The unimolecular rate constant k(E,J) with an adiabatic rotor, and the centrifugal correction

1. Model and conventions

A molecule that breaks by stretching a bond also tumbles end over end. Between collisions its angular momentum stays fixed while its moment of inertia grows, so its rotational energy falls, and the difference is available for breaking the bond. A rotor that keeps its quantum number while its energy changes in this way is called adiabatic. Motions that exchange energy freely among themselves are called active.

The reaction coordinate is the bond length s. The transition state is the surface s = s‡ that divides the reactant well from the fragments, and the mark ‡ labels its properties.

The tumbling is a two-dimensional rotor with quantum number J and degeneracy 2J + 1. We abbreviate x = J(J+1). The rotor has moment of inertia I and energy Bx in the well, and moment I‡ and energy B‡x at the transition state. The rotational constants are energies, B = ħ²/(2I) and B‡ = ħ²/(2I‡), with ħ = h/(2π) and h Planck's constant. Their ratio is

r = I‡/I = B/B‡ > 1.

The active motions are the vibrations, any internal rotations, and the spin about the bond axis. Their density of states in the well is ρ(ε) at active energy ε. At the transition state, N‡(u) is the number of their states with energy up to u, the motion along s being left out. It is zero for u < 0. Symmetry numbers are absorbed in ρ and N‡, and neither contains the factor 2J + 1.

The total energy E excludes the translation of the whole molecule and is measured from the lowest state of the nonrotating reactant. The threshold at J = 0 is E₀. In a classical count both energies refer to the minimum of the potential. In a quantum count E is measured from the zero-point level, and E₀ is the gap between the zero-point levels of transition state and reactant.

The active energy in the well is ε = E − Bx, and the energy left over at the transition state is u = E − E₀ − B‡x. Subtracting gives

u = ε − (E₀ − Δ), with Δ = (B − B‡)x.   (1)

The active motions must therefore supply E₀ − Δ, and Δ is the centrifugal lowering of the threshold.

At temperature T we write β = 1/(kBT), with kB Boltzmann's constant. The active partition functions are Q = ∫ρ(ε) exp(−βε) dε and Q‡ = ∫exp(−βu) dN‡(u), which are sums over levels in a quantum count. We define

k_nr = (kBT/h)(Q‡/Q) exp(−βE₀),   (2)

which will turn out to be the thermal rate constant of a nonrotating molecule.

Both derivations use four premises.

P1. The molecule moves on one electronic energy surface, and E and J are conserved during its decay.

P2. The angular momentum is assigned wholly to the two-dimensional rotor, which couples to the other motions through the dependence of its moment of inertia on s. Coriolis coupling is omitted, and the spin about the bond axis is not restricted by J. Thus ρ and N‡ are the same functions for every J.

P3. The moment of inertia has the constant value I over the populated part of the well, and s‡ is the same for every J. The values of J considered leave a barrier, Δ < E₀.

P4. For thermal averages, collisions maintain a Boltzmann distribution of the reactant over E and J. This defines the high-pressure limit, with rate constant k∞. We also take B ≪ kBT and (r − 1)kBT ≪ E₀, and we extend the averages to infinite J. Section 5 derives the effect of that extension.

The results to be derived are

k(E,J) = N‡(E − E₀ − B‡J(J+1)) / [h ρ(E − BJ(J+1))],   (3)

k∞ = (I‡/I) k_nr,   (4)

⟨Δ⟩‡ = (I‡/I − 1) kBT.   (5)

Here k(E,J) is the decay probability per unit time, and ⟨ ⟩‡ is an average over the molecules that react in the high-pressure limit.

2. First derivation: classical flux through a dividing surface

Step 1. Remove the rotation. Let there be n active coordinates: s, with momentum p and mass m, and n − 1 others, with Hamiltonian H_b. With θ and φ the polar angles of the bond,

H = p²/(2m) + V(s) + H_b + L²/(2I(s)),

L² = p_θ² + p_φ²/sin²θ.

The potential V is zero at the bottom of the well and E₀ at s‡. The part H_b may depend on s, and its minimum at each s is zero.

The angles and their momenta enter H through the single combination L². The Poisson bracket of L² with H therefore vanishes, and L² is a constant of the motion. We write its value as ħ²x and treat x as continuous. At fixed x the active coordinates move in the effective potential V(s) + ħ²x/(2I(s)).

The second term of this potential exerts a centrifugal force along s. The work it does between the well and the transition state equals the drop in that term, Bx − B‡x, which is the Δ of equation (1).

Step 2. Count the reactant population. Assume that the molecules of given E and x are spread uniformly over their energy shell in the well. Let dΓ be the volume element of the n active coordinates and their n momenta. With δ the Dirac delta function, the population is proportional to

Ω = ∫ δ(E − H) dΓ, taken over s < s‡.

In the well the rotor holds the fixed energy Bx, so the shell is that of the active motions at E − Bx. One state occupies the phase volume hⁿ, and hence

Ω = hⁿ ρ(E − Bx).

Step 3. Count the outward flux. A phase point on the dividing surface moves across it with velocity p/m. With Θ the unit step function, the outward flux in the same normalisation is

Φ = ∫ δ(E − H) δ(s − s‡) (p/m) Θ(p) dΓ.

The integral over s sets s = s‡, where E − H = u − H_b − p²/(2m). For the integral over p, substitute the kinetic energy t = p²/(2m). Since dt = (p/m) dp, the velocity is absorbed:

∫₀^∞ δ(u − H_b − t) dt = Θ(u − H_b).

What remains is the phase volume of the other n − 1 coordinates and their momenta with H_b ≤ u. One state of these occupies hⁿ⁻¹, so

Φ = hⁿ⁻¹ N‡(E − E₀ − B‡x).

Step 4. Divide. Assume that no trajectory recrosses the surface, so that each outward crossing is one reaction. The rate constant is then flux over population:

k = Φ/Ω = N‡(E − E₀ − B‡x) / [h ρ(E − Bx)].

With x = J(J+1) this is equation (3). The single factor h remains because the dividing surface has one degree of freedom fewer than the well.

Step 5. Average over the active energy. At fixed x, premise P4 gives ε the distribution ρ(ε) exp(−βε)/Q. On multiplying by k, the density ρ cancels. Changing the variable from ε to u by equation (1) gives the thermal rate constant at fixed x:

k_x = [exp(−β(E₀ − Δ))/(hQ)] ∫₀^∞ N‡(u) exp(−βu) du.

Integration by parts turns the integral into Q‡/β, so

k_x = k_nr exp(βΔ).   (6)

At x = 0 this is k_nr, as stated under equation (2).

Step 6. Average over the rotation. At a fixed orientation, the momenta p_θ and p_φ with L² ≤ ħ²x fill an ellipse of semi-axes ħ√x and ħ√x sin θ. Its area is πħ²x sin θ. Integration over θ from 0 to π and over φ from 0 to 2π gives the phase volume 4π²ħ²x = h²x. The rotor thus has one state per unit of x, and its normalised thermal distribution is

P(x) = βB exp(−βBx).

In the product of P(x) and equation (6), the exponents combine as −βBx + β(B − B‡)x = −βB‡x. Therefore

k∞ = ∫₀^∞ P(x) k_x dx = k_nr βB/(βB‡) = (I‡/I) k_nr,

which is equation (4).

Step 7. Average over the molecules that react. Each value of x contributes to the reaction in proportion to P(x) k_x. The normalised distribution of the reacting molecules is

P‡(x) = P(x) k_x/k∞ = βB‡ exp(−βB‡x).   (7)

Its mean is ⟨x⟩‡ = kBT/B‡. Multiplying by B − B‡ gives ⟨Δ⟩‡ = (r − 1)kBT, which is equation (5).

3. Second derivation: quantum channels and detailed balance

This route counts how often the fragments recombine and obtains the decay rate from equilibrium. It uses discrete quantum states and no trajectories inside the well.

Step 1. Define the channels. Hold s fixed and find the quantum levels of all the other motions, for given J and a given projection M of the angular momentum on a fixed axis. As s varies, each level traces a curve that connects to a state of the separated fragments. Such a curve is called a channel. By P2 and P3, channel i has at s‡ the energy

W(i,J) = E₀ + εᵢ‡ + B‡J(J+1),

where εᵢ‡ is the energy of active level i of the transition state, measured from the lowest one.

Assume that approaching fragments stay in their channel and that W(i,J) is its highest point. Assume further that they are captured as a molecule with probability 1 if E ≥ W(i,J), and with probability 0 otherwise. A channel is then open if εᵢ‡ ≤ E − E₀ − B‡x. For each M the number of open channels is N‡(E − E₀ − B‡x).

Step 2. Find the current in one channel. Take an equilibrium ensemble in which each member is either a molecule or its pair of fragments. Every quantum state of energy E, of either kind, has the same mean occupation f(E).

At large separation the relative motion along s is free. Count its incoming waves on a length Λ with periodic boundary conditions, so that their momenta are spaced by h/Λ. At relative speed v, an energy window dE spans a momentum range dE/v and holds Λ dE/(hv) incoming states. Each occupied state delivers v/Λ arrivals per unit time. The current is the product

f × [Λ dE/(hv)] × (v/Λ) = f dE/h.   (8)

The length and the speed cancel, so every open channel carries the same current.

Step 3. Balance capture against decay. Summing equation (8) over the open channels and the 2J + 1 values of M gives the number of captures per unit time:

(2J + 1) f N‡(E − E₀ − B‡x) dE/h.

The levels of the molecule lie at E = ε + Bx. Choose a window that holds many of them but across which ρ, N‡ and f can be treated as constant. It contains (2J + 1) ρ(E − Bx) dE states. If k(E,J) is their mean decay rate, the number of decays per unit time is

(2J + 1) f k(E,J) ρ(E − Bx) dE.

Capture and decay both conserve E and J, so by detailed balance these two numbers are equal for each E and J separately. The factor (2J + 1) f dE cancels and leaves

k(E,J) ρ(E − Bx) = N‡(E − E₀ − B‡x)/h.

This is equation (3). The decay rate of a level is a property of the isolated molecule. The equation therefore still holds when the fragments are removed, provided that the levels in the window remain equally populated.

Step 4. Sum the thermal current channel by channel. Define the rotor partition function

q(B) = Σ (2J + 1) exp(−βBJ(J+1)), summed over J = 0, 1, 2, …

Normalised to one reactant molecule, the occupation is f = exp(−βE)/(Q q(B)). Under P4 the reactant has its equilibrium distribution, so k∞ equals the total equilibrium capture current. A channel contributes at all energies above its top, and integrating equation (8) from W = W(i,J) to infinity gives

(kBT/h) exp(−βW)/(Q q(B)).

Since W is a sum of three terms, the sum over channels factorises. The term E₀ gives exp(−βE₀), the sum over i gives Q‡, and the sum over J and M gives q(B‡). Hence

k∞ = k_nr q(B‡)/q(B).   (9)

Step 5. Evaluate the rotor sums. Put y = βB and g(J) = (2J + 1) exp(−yJ(J+1)). The Euler–Maclaurin formula gives the sum as the integral of g from 0 to infinity, plus g(0)/2, minus g′(0)/12, plus terms of order y. The integral is 1/y, while g(0) = 1 and g′(0) = 2 − y. For small y,

q = 1/y + 1/3 + O(y).

Using this for both rotors in equation (9) gives, to first order in βB,

k∞ = r k_nr [1 − β(B − B‡)/3].   (10)

For B ≪ kBT this becomes equation (4).

Step 6. Find the mean lowering. In the sum of Step 4, the share of the current with quantum number J is (2J + 1) exp(−y‡x)/q(B‡), where y‡ = βB‡. Differentiating q with respect to y‡ brings down a factor −x, so

⟨x⟩‡ = −d ln q/dy‡ = 1/y‡ − 1/3 + O(y‡).

Multiplying by B − B‡ gives, to the same order,

⟨Δ⟩‡ = (r − 1)kBT − (B − B‡)/3.   (11)

For B ≪ kBT this becomes equation (5).

4. What each route assumes

Both routes rest on P1 to P3 for equation (3), and on P4 in addition for equations (4) and (5). Their agreement does not test these shared premises.

The flux route adds three assumptions.

(a) The motion is classical. The functions ρ and N‡ are phase volumes, x is continuous, and E₀ is the height of the potential barrier. Inserting quantum counts is a further step that this route does not justify.

(b) The energy shell at fixed J stays uniformly populated while molecules leave it. The active motions must therefore redistribute their energy fast compared with the decay.

(c) No trajectory recrosses the dividing surface. Every reacting trajectory crosses outward at least once, so without this assumption Φ/Ω is an upper bound on the classical rate constant of a uniformly populated shell.

The channel route adds four assumptions.

(a) The fragments follow their channels, and all channels have their tops at s‡.

(b) The capture probability steps from 0 to 1 at the top of a channel. This excludes tunnelling below the top and reflection above it. With other capture probabilities, the balance of Step 3 gives equation (3) with N‡ replaced by the sum of those probabilities over the channels.

(c) The molecule has identifiable levels, dense enough to define ρ. The rate obtained is their mean over a window of energy.

(d) Detailed balance holds, and the levels in a window are equally populated in the reacting gas.

The channel route yields quantum counts, a threshold that includes zero-point energy, and the corrections for discrete J in equations (10) and (11). The flux route needs no description of the separated fragments, and it identifies Δ as the work of the centrifugal force.

5. Consequences and range

Two different averages. Over all reactant molecules, the distribution P(x) gives ⟨x⟩ = kBT/B, and so

⟨Δ⟩ = (1 − 1/r) kBT.

The mean for the reacting molecules, equation (5), is r times this, because equation (6) favours high J. The factor r in the rate is the thermal average of exp(βΔ), which differs from the exponential of either mean. For r > 1 the inequalities 1 − 1/r < ln r < r − 1 give

exp(1 − 1/r) < r < exp(r − 1).

Subtracting (r − 1)kBT from E₀ in equation (2) would therefore overestimate k∞.

Activation energy. The factor r does not depend on temperature, so the activation energy −d ln k∞/dβ is the same as that of k_nr. The energy budget agrees with this. By equation (7), reacting molecules have the mean rotational energy B⟨x⟩‡ = r kBT in the well, which exceeds the thermal mean by (r − 1)kBT. Their distribution of u, proportional to N‡(u) exp(−βu), is independent of J. By equation (1) their mean active energy is then lower than without rotation by (r − 1)kBT, and the two shifts cancel.

The limit on J. Premise P3 requires x < E₀/(B − B‡). By equation (7), the share of the extended average that lies beyond this limit is

η = exp[−E₀/((r − 1)kBT)].

The corresponding share of the reactant population is ηʳ. If both distributions are cut off at the limit, the factor r in equation (4) becomes r(1 − η)/(1 − ηʳ), and equation (5) becomes

⟨Δ⟩‡ = (r − 1)kBT − E₀η/(1 − η).

Both return to their earlier forms as η tends to zero, which is the condition (r − 1)kBT ≪ E₀ in P4.

6. Worked example: bond fission in a model process gas

Take a model molecule of composition H₃Si–SiH₃ with a single reaction path, fission of the central bond. All the results below belong to this model.

For the tumbling, each SiH₃ group is a point mass of 31 amu, so I(s) is half that mass times s². Assume a bond length of 0.25 nm in the well and 0.5 nm at the transition state. Then r = 4.0, B = 0.0216 meV and B‡ = 0.00539 meV. Assume also a threshold E₀ = 3 eV.

Eight atoms have 18 vibrations. We treat them as classical harmonic oscillators, each contributing a factor proportional to kBT to Q. The spin about the bond axis is a classical free rotor and contributes a factor proportional to √(kBT). The transition state has one oscillator fewer. With constants C and C‡, and with a = 35/2,

Q = C (kBT)^(a+1), Q‡ = C‡ (kBT)^a.

The integral of ε^a exp(−βε) from 0 to infinity is Γ(a+1)(kBT)^(a+1), with Γ the gamma function. These partition functions therefore correspond to ρ = C ε^a/Γ(a+1) and N‡ = C‡ u^a/Γ(a+1). Equations (3) and (4) become

k(E,J) = ν [(E − E₀ − B‡x)/(E − Bx)]^a,   (12)

k∞ = r ν exp(−βE₀),

where ν = C‡/(hC) is given the assumed value 10¹⁵ s⁻¹.

The dependence on J differs according to which energy is held fixed. At fixed active energy ε, the ratio in equation (12) is (ε − E₀ + Δ)/ε, which rises with J. At fixed total energy E, differentiation gives

d ln k/dx = a B‡ [(r − 1)E − rE₀]/(uε).

The rate then falls with J if E is below rE₀/(r − 1), which is 4 eV here. The table shows both cases, with either E or ε held at 3.6 eV.

The rate climbs by orders of magnitude when ε is held at this value but falls when E is, as the plot of equation (12) against J shows for r = 4.0, E₀ = 3 eV and ν = 10¹⁵ s⁻¹. At the total energy E = rE₀/(r − 1) = 4.0 eV the curve is flat, because u and ε shrink in the same proportion. Above that energy the rate rises with J even at fixed E.

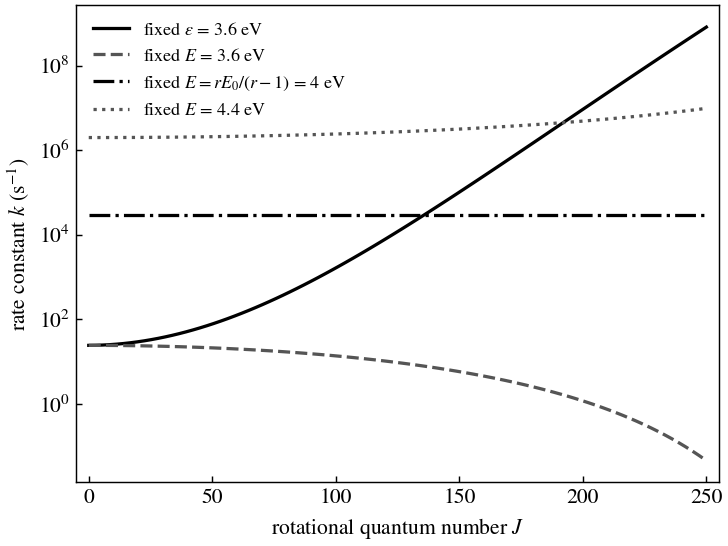

J | Δ (eV) | k at fixed E (s⁻¹) | k at fixed ε (s⁻¹)
0 | 0 | 24.1 | 24.1
60 | 0.0592 | 19.8 | 125
120 | 0.235 | 10.3 | 7830
240 | 0.936 | 0.110 | 3.36 × 10⁸

At T = 1000 K the thermal energy is 86.2 meV and k_nr = 0.760 s⁻¹. The root of the mean of J(J+1) is 63.2 for the whole gas and 126 for the molecules that react. The next table gives the thermal results for the model and for two other assumed ratios, r = 3 and r = 5, with ν and E₀ unchanged.

r | k∞ (s⁻¹) | ⟨Δ⟩‡, reacting (meV) | ⟨Δ⟩, whole gas (meV) | η
3 | 2.28 | 172 | 57.4 | 2.8 × 10⁻⁸
4 | 3.04 | 259 | 64.6 | 9.1 × 10⁻⁶
5 | 3.80 | 345 | 68.9 | 1.7 × 10⁻⁴

For the middle row, the discreteness of J lowers k∞ by the fraction 6.3 × 10⁻⁵ according to equation (10), and it reduces ⟨Δ⟩‡ by 0.0054 meV according to equation (11). Rotation multiplies the high-pressure rate constant of this model by 4.0, whereas inserting the mean lowering of 259 meV into the Boltzmann factor would multiply it by 20.1.